# Voltage-selection window for cells on a shared spin-orbit line

## Model and threshold

Several magnetic tunnel junctions stand on one spin-orbit line and see the same current density $J$. A selected cell has a gate voltage $V$ across its oxide of thickness $t_{ox}$; an unselected cell has none. Each free layer is a macrospin of thickness $t$, magnetization $M_s$ and effective perpendicular anisotropy $K_{\rm eff}$, demagnetization included. Thermal activation, in-plane-field corrections, field-like torque and the torque of the tunnel current are left out. The current rises slowly, and a cell counts as written once $J$ exceeds its threshold.

With current along $x$ and film normal $z$, the unit magnetization $\mathbf m$ feels the field (SI units)

$$\mathbf B=B_K m_z\hat{\mathbf z}+B_{DL}\,\hat{\mathbf y}\times\mathbf m,\qquad B_K=\frac{2K_{\rm eff}}{M_s},\qquad B_{DL}=\frac{\hbar\eta J}{2eM_st},$$

where $\eta>0$ is the damping-like efficiency and $e$ the elementary charge. For $\mathbf m=(\sin\theta,0,\cos\theta)$,

$$\mathbf m\times\mathbf B=\left(B_{DL}-\tfrac12B_K\sin2\theta\right)\hat{\mathbf y}.$$

The equilibrium that starts at $\theta=0$ ends at $\theta=\pi/4$, where $B_{DL}=B_K/2$. This defines the ungated threshold

$$J_0=\frac{2eK_{\rm eff}t}{\hbar\eta}.$$

The gate is taken to change $K_{\rm eff}t$ linearly, to $K_{\rm eff}t-\xi V/t_{ox}$, with positive $\xi V$ lowering the anisotropy. The threshold becomes $J_0(1-v)$, with

$$v=\frac{\xi V}{t_{ox}K_{\rm eff}t}.$$

We require $0\le v<1$, so that the gated layer stays perpendicular.

## Dimensional analysis

The coefficient $\xi$ has units of J/(V m). Multiplied by the oxide field $E=V/t_{ox}$ it gives an energy per area, as does $K_{\rm eff}t$, and $v$ is their ratio. The natural voltage is therefore

$$V_*=\frac{t_{ox}K_{\rm eff}t}{\xi},\qquad v=\frac{V}{V_*}.$$

The magnetization has cancelled, and $\eta$ enters through the current scale $J_0$ alone. In the variables $J/J_0$ and $v$, selection depends on three further pure numbers: the relative threshold spread $s$ and two margins $k$ and $q$, counted in standard deviations.

## The window

Let the spread lie in the torque efficiency: cell $i$ has $1/\eta_i=(1+sz_i)/\eta$, with $z_i$ a standard normal variable. All cells share the same $v$, so the thresholds are $J_0(1+sz_i)$ ungated and $J_0(1+sz_i)(1-v)$ gated. Both populations have relative spread $s$.

Writing selected cells up to $z=+k$ and sparing unselected cells down to $z=-q$ requires

$$J_{lo}=J_0(1+ks)(1-v)<J<J_0(1-qs)=J_{hi}.$$

Such a current exists when $1-v<(1-qs)/(1+ks)$, that is,

$$\boxed{v>v_{\min}=\frac{(k+q)s}{1+ks}}$$

The minimum gate voltage is $V_{\min}=V_*v_{\min}$. The window opens linearly above it:

$$J_{hi}-J_{lo}=J_0(1+ks)(v-v_{\min}).$$

A current centred in the window may deviate by the fraction $\pm\delta$, where $\delta=(J_{hi}-J_{lo})/(J_{hi}+J_{lo})$.

## Numbers for an Ir-doped Fe cell

Take an Ir-doped Fe free layer with the given $\xi$ = 300 fJ/(V m), driven at $V$ = 0.9 V, with design margins $k$ = 6 and $q$ = 5. The assumed model parameters are $K_{\rm eff}t$ = 0.4 mJ/m², $t_{ox}$ = 1.5 nm, $\eta$ = 0.3 and $s$ = 4 %. All results below belong to this model.

| Quantity | Value |
|---|---|
| Voltage scale $V_*$ | 2 V |
| Current scale $J_0$ | 4.05 × 10¹² A/m² |
| Applied $v$ | 0.450 |
| Required $v_{\min}$ | 0.355 |
| Minimum voltage $V_{\min}$ | 0.710 V |
| Window in $J/J_0$ | 0.682 to 0.800 |
| Current tolerance $\delta$ | 7.96 % |

## Small and large spread

**Small spread.** For $ks\ll1$, expanding the denominator gives

$$v_{\min}=(k+q)s\left[1-ks+O(k^2s^2)\right].$$

The leading term is the sum of the two tail widths. The correction is negative because the gate shrinks the selected distribution along with its mean. The linear law exceeds $v_{\min}$ by the factor $1+ks$, so it is too high by a tenth at $s=1/(10k)$, here 1.67 %.

**Crossover.** At $ks=1$, here $s$ = 16.7 %, the two terms of the denominator are equal and $v_{\min}$ is half the linear value.

**Large spread.** Since $1-v_{\min}=(1-qs)/(1+ks)$, the requirement $v<1$ sets a ceiling $s<1/q$, here 20 %. At the ceiling the weakest protected cell has zero threshold. With $\epsilon=1-qs\ll1$,

$$1-v_{\min}=\frac{q\epsilon}{k+q-k\epsilon}=\frac{q\epsilon}{k+q}\left[1+\frac{k\epsilon}{k+q}+O(\epsilon^2)\right].$$

The crossover lies below the ceiling when $k>q$, as in the example.

The required $v_{\min}$ is plotted against the spread $s$ for $k$ = 6 and $q$ = 5, together with the linear law $(k+q)s$. The full result follows that law at small spread, falls to half of it at the crossover and reaches $v=1$ at the ceiling of 20 %. The window is open between the full curve and $v=1$, so the applied $v$ = 0.450 suffices for spreads below 5.42 %.

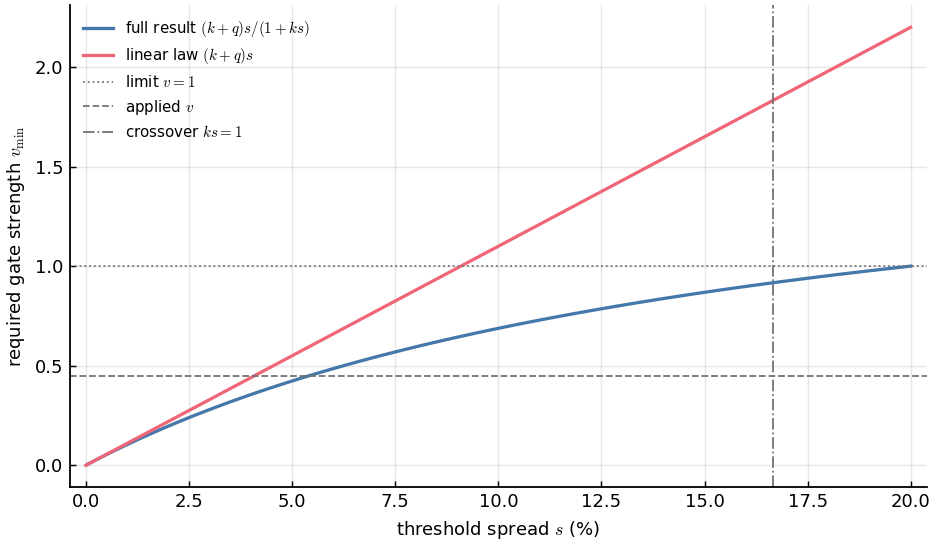

## Small and large voltage

Solving the window condition for $s$ gives the tolerable spread

$$s<s_{\max}=\frac{v}{q+k(1-v)},$$

which is 5.42 % at the chosen voltage. Its limits are

$$s_{\max}\simeq\frac{v}{k+q}\left[1+\frac{kv}{k+q}\right]\quad(v\to0),$$

$$s_{\max}\simeq\frac1q\left[1-\left(1+\frac kq\right)(1-v)\right]\quad(v\to1).$$

A weak gate buys spread tolerance in proportion to $V$. A strong gate collapses the selected distribution, leaving the unselected tail to set the limit. For $k>q$ the two tails contribute equally at $v=1-q/k$, here 0.167; above this value the unselected tail takes the larger share.

## Small and large margins

At fixed $s$, $v_{\min}$ is linear in $q$ and reaches 1 at $q=1/s$. The write margin behaves differently:

$$v_{\min}\simeq qs+(1-qs)ks\quad(ks\ll1),$$

$$1-v_{\min}\simeq\frac{1-qs}{ks}\left(1-\frac1{ks}\right)\quad(ks\gg1).$$

Thus any finite $k$ can be met with some $v<1$, provided $qs<1$.

The fraction of cells beyond a margin $k$ is $p=\tfrac12\operatorname{erfc}(k/\sqrt2)$. Inside the window, the fraction that cannot be written is at most 9.87 × 10⁻¹⁰ and the fraction that is disturbed is at most 2.87 × 10⁻⁷. For large $k$, integration by parts gives $p\simeq e^{-k^2/2}/(k\sqrt{2\pi})$. With $L=\ln(1/p)$ this reads $k^2\simeq2L-\ln(2\pi k^2)$, and one iteration yields

$$k^2\simeq2L-\ln(4\pi L).$$

This returns 5.99 for $k$ = 6. With equal tail fractions and $ks\ll1$, the leading requirement is $v_{\min}\simeq2s\sqrt{2L}$: the voltage grows as the square root of the logarithm of $1/p$.

## When the spread lies in the anisotropy

Suppose instead that $\eta$ is uniform and $K_{\rm eff}t$ has relative spread $s$, with $v$ defined from its mean. The gate subtracts the same energy per area from each cell, so the gated thresholds are $J_0(1+sz_i-v)$. The distribution shifts without narrowing, and $1+ks-v<1-qs$ gives

$$v>(k+q)s.$$

The linear law is then the full condition. The example needs 0.880 V, and its current tolerance falls to 0.63 %. Keeping the gated cell at $z=-q$ perpendicular also requires $v<1-qs$. The two conditions are compatible for $s<1/(k+2q)$, here 6.25 %.

## Scaling with cell diameter

Return to the spread in efficiency. A circular macrospin of diameter $D$ has an ungated barrier $\Delta\,k_BT=K_{\rm eff}t\,\pi D^2/4$, where $k_BT$ is the thermal energy. An assumed $D$ = 30 nm gives $\Delta$ = 68.3 at 300 K.

Now scale $D$ while holding $\Delta$, $\xi$, $s$ and the oxide field $E$ = 0.600 V/nm fixed. Then $K_{\rm eff}t$ and $J_0$ grow as $D^{-2}$ when the cell shrinks, and

$$v=\left(\frac{D}{D_1}\right)^2,\qquad D_1=\sqrt{\frac{4\Delta k_BT}{\pi\xi E}}.$$

The window is open for $D_{\min}<D<D_1$, where

$$D_{\min}=D_1\sqrt{v_{\min}}=D_1\sqrt{(k+q)s}\left[1-\tfrac12ks+O(k^2s^2)\right].$$

Here $D_{\min}$ = 26.6 nm and $D_1$ = 44.7 nm. Above $D_1$ the field must be reduced to keep $v<1$. A thinner oxide lowers the voltage at fixed $E$ and leaves both diameters unchanged.

The table varies the spread, with $V_{\min}$ evaluated for the 30 nm cell.

| $s$ (%) | $(k+q)s$ | $v_{\min}$ | $V_{\min}$ (V) | $D_{\min}$ (nm) |
|---|---|---|---|---|
| 1 | 0.110 | 0.104 | 0.208 | 14.4 |
| 2 | 0.220 | 0.196 | 0.393 | 19.8 |
| 4 | 0.440 | 0.355 | 0.710 | 26.6 |
| 8 | 0.880 | 0.595 | 1.19 | 34.5 |
| 16 | 1.76 | 0.898 | 1.80 | 42.4 |

The last two rows need more than the applied 0.9 V. For small spread, $D_{\min}\propto\sqrt{\Delta s/(\xi E)}$, so halving $s$ is worth as much as doubling $\xi$ to leading order. A cell of 20 nm at the same barrier and field needs either $\xi$ above 532 fJ/(V m) at the original spread, or $s$ below 2.04 % at the original $\xi$.